\section{Oxygen-to-metal ratio of an oxide film holding hydroxyl and chlorine}

Growth of HfO$_2$ from HfCl$_4$ and water follows the overall reaction
\begin{equation}
\mathrm{HfCl_4 + 2\,H_2O \longrightarrow HfO_2 + 4\,HCl}.
\end{equation}
If the exchange of chloride for oxide is incomplete, the film can keep Cl, OH groups or both. Its oxygen content then follows from charge neutrality, and a cell with one metal atom shows how.

\subsection*{General statement}

Let the film contain, per metal atom M, $h$ hydrogen atoms and $c$ chlorine atoms. The premises are:
\begin{itemize}
\item the metal has formal charge $+z$, with $z=4$ for Hf;
\item the anions are O$^{2-}$, OH$^-$ and Cl$^-$, and all hydrogen is in OH$^-$;
\item the film is neutral and holds no other charged species.
\end{itemize}
With $o$ oxide ions O$^{2-}$ per metal atom, neutrality reads
\begin{equation}
z = 2o + h + c ,
\qquad\text{so}\qquad
o=\frac{z-h-c}{2}.
\end{equation}
Oxygen sits in the oxide ions and in the hydroxyl groups, so its total is $o+h$:
\begin{equation}
\frac{\mathrm O}{\mathrm M}=\frac{z+h-c}{2}.
\label{eq:general}
\end{equation}
Since $o\ge 0$, the admissible compositions satisfy $h+c\le z$.

\subsection*{One metal atom and two links}

Take a periodic cell with one Hf atom. Its four units of positive charge are paired into two links, each of which joins the atom to a periodic image. A link carries an anion charge of $-2$. It counts formal charge and is not a coordination number. A link is either closed by one bridging O$^{2-}$ or open, with one singly charged group, OH$^-$ or Cl$^-$, at each of its two distinguishable ends.

The closed link has statistical weight 1. Each OH end contributes a factor $x$ and each Cl end a factor $y$. The states of one link, with their numbers of atoms, are as follows.
\begin{center}
\begin{tabular}{lcccc}
\hline
State & Weight & $n_{\mathrm O}$ & $n_{\mathrm H}$ & $n_{\mathrm{Cl}}$\\
\hline
O bridge & $1$ & 1 & 0 & 0\\
OH, OH & $x^2$ & 2 & 2 & 0\\
OH, Cl (two orders) & $2xy$ & 1 & 1 & 1\\
Cl, Cl & $y^2$ & 0 & 0 & 2\\
\hline
\end{tabular}
\end{center}
Every row obeys
\begin{equation}
n_{\mathrm O}=1+\frac{n_{\mathrm H}-n_{\mathrm{Cl}}}{2}.
\label{eq:link}
\end{equation}

\subsection*{Closed solution}

Let the links be independent, and mark each oxygen atom by a factor $u$. The sum over the states of one link is
\begin{equation}
Z(u,x,y)=u+(ux+y)^2 .
\end{equation}
There are $z/2$ links per metal atom, so the sum for the cell is $Z^{z/2}$. Write $s=x+y$. At $u=1$ the link sum is $1+s^2$, and logarithmic derivatives give the mean numbers per metal atom:
\begin{align}
h&=x\,\frac{\partial \ln Z^{z/2}}{\partial x}\bigg|_{u=1}
=\frac{z\,x s}{1+s^2},\label{eq:h}\\
c&=y\,\frac{\partial \ln Z^{z/2}}{\partial y}\bigg|_{u=1}
=\frac{z\,y s}{1+s^2},\label{eq:c}\\
\frac{\mathrm O}{\mathrm M}&=\frac{\partial \ln Z^{z/2}}{\partial u}\bigg|_{u=1}
=\frac z2\,\frac{1+2xs}{1+s^2}.\label{eq:o}
\end{align}
To compare these means with the general statement, insert \eqref{eq:h} and \eqref{eq:c} in the right side of \eqref{eq:general}:
\begin{equation}
\frac{z+h-c}{2}
=\frac z2\,\frac{1+s^2+(x-y)s}{1+s^2}
=\frac z2\,\frac{1+2xs}{1+s^2}.
\end{equation}
The last step uses $s+x-y=2x$. The result equals \eqref{eq:o} for all weights $x$ and $y$.

\subsection*{Numbers}

Let the link populations be those of equilibrium at the growth temperature of 300\,$^\circ$C, or 573.15 K, with fixed chemical potentials of water and HCl. The link-opening reactions are
\begin{align}
\mathrm{O^{2-}+H_2O}&\longrightarrow \mathrm{2\,OH^-}, &\Delta G&=2g_{\mathrm{OH}},\\
\mathrm{O^{2-}+2\,HCl}&\longrightarrow \mathrm{2\,Cl^-+H_2O}, &\Delta G&=2g_{\mathrm{Cl}}.
\end{align}
Here $\Delta G$ is the free-energy change per link at the chosen chemical potentials. Half the sum of the two reactions is $\mathrm{O^{2-}+HCl\to OH^-+Cl^-}$. With no interaction between the two ends of a link, its free-energy change is $g_{\mathrm{OH}}+g_{\mathrm{Cl}}$. The weights are therefore
\begin{equation}
x=e^{-g_{\mathrm{OH}}/k_{\mathrm B}T},\qquad
y=e^{-g_{\mathrm{Cl}}/k_{\mathrm B}T}.
\end{equation}
For the model film, the assumed free energies are $g_{\mathrm{OH}}=$ 0.12 eV and $g_{\mathrm{Cl}}=$ 0.15 eV. They give the following values.
\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Value\\
\hline
$x$ & 0.0881\\
$y$ & 0.0480\\
$h$ from \eqref{eq:h} & 0.0471\\
$c$ from \eqref{eq:c} & 0.0256\\
O/M from the sum over link states, \eqref{eq:o} & 2.0107\\
O/M from neutrality, \eqref{eq:general} & 2.0107\\
\hline
\end{tabular}
\end{center}
The two values of O/M agree. The ratio exceeds 2 because $h>c$ in this model film. Leaving out the chlorine term in \eqref{eq:general} would give 2.0235, and leaving out the hydrogen term would give 1.9872, which lies on the other side of 2.

The full O/M ratio falls through 2 at $g_{\mathrm{OH}}=g_{\mathrm{Cl}}$, while the curve without the chlorine term stays above 2 and the one without the hydrogen term stays below it. The figure shows all three against $g_{\mathrm{OH}}$, with $g_{\mathrm{Cl}}=$ 0.15 eV and the temperature of 300\,$^\circ$C held fixed.

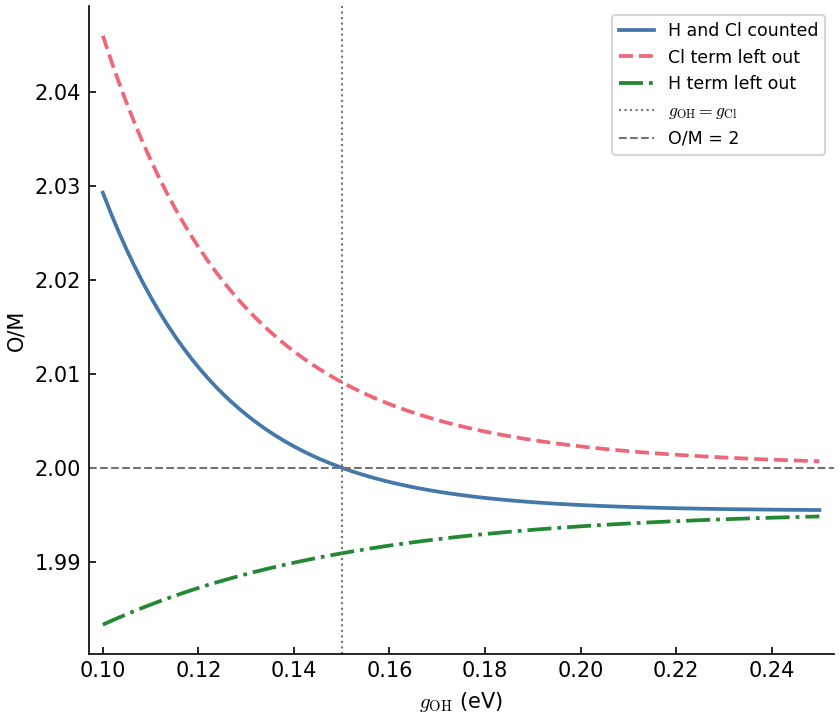

The number of atoms per Hf atom is $1+\mathrm{O/M}+h+c$. The model film thus contains 1.53 atomic percent H and 0.831 atomic percent Cl.

\subsection*{What the cell shows about the general statement}

\textbf{The weights do not matter.} Equation \eqref{eq:link} holds in each state of a link. Summed over the $z/2$ links per metal atom, it gives \eqref{eq:general} for each configuration, and hence for any average over configurations. Equilibrium, independent links and the assumed free energies determine $h$ and $c$, but they do not enter the relation between $h$, $c$ and O/M.

\textbf{The cell reaches every composition with $h+c<z$.} Adding \eqref{eq:h} and \eqref{eq:c} gives $h+c=zs^2/(1+s^2)$, while their quotient gives $h/c=x/y$ for $c>0$. For $h+c>0$ the weights are therefore
\begin{equation}
s=\sqrt{\frac{h+c}{z-h-c}},\qquad
x=\frac{h}{h+c}\,s,\qquad
y=\frac{c}{h+c}\,s .
\end{equation}
The pure oxide has $x=y=0$. The boundary $h+c=z$, where no bridge is left, is the limit $s\to\infty$.

\textbf{A ratio of 2 does not prove purity.} Equation \eqref{eq:general} contains the difference $h-c$, so equal amounts of H and Cl leave O/M at $z/2$. In the cell one example is the link with one OH and one Cl end, which holds one oxygen atom, just as the bridge does. For $z=4$, the weight of all cells with two oxygen atoms is the coefficient of $u^2$ in $Z^2$:
\begin{equation}
w_2=(1+2xy)^2+2x^2y^2 .
\end{equation}
The first term comes from two links with one oxygen atom each. The second comes from one link with two OH ends beside one with two Cl ends. The cell with two bridges has weight 1, so a fraction $1-1/w_2$ of the cells with O/M $=2$ contains H and Cl. In the model film this fraction is 1.67 percent.

\textbf{Two measurements complete the composition.} The ratio O/M fixes $h-c=2\,\mathrm{O/M}-z$. A separate value of $c$ then gives
\begin{equation}
h=2\,\frac{\mathrm O}{\mathrm M}-z+c ,
\end{equation}
and the number of open links per metal atom follows as $(h+c)/2$.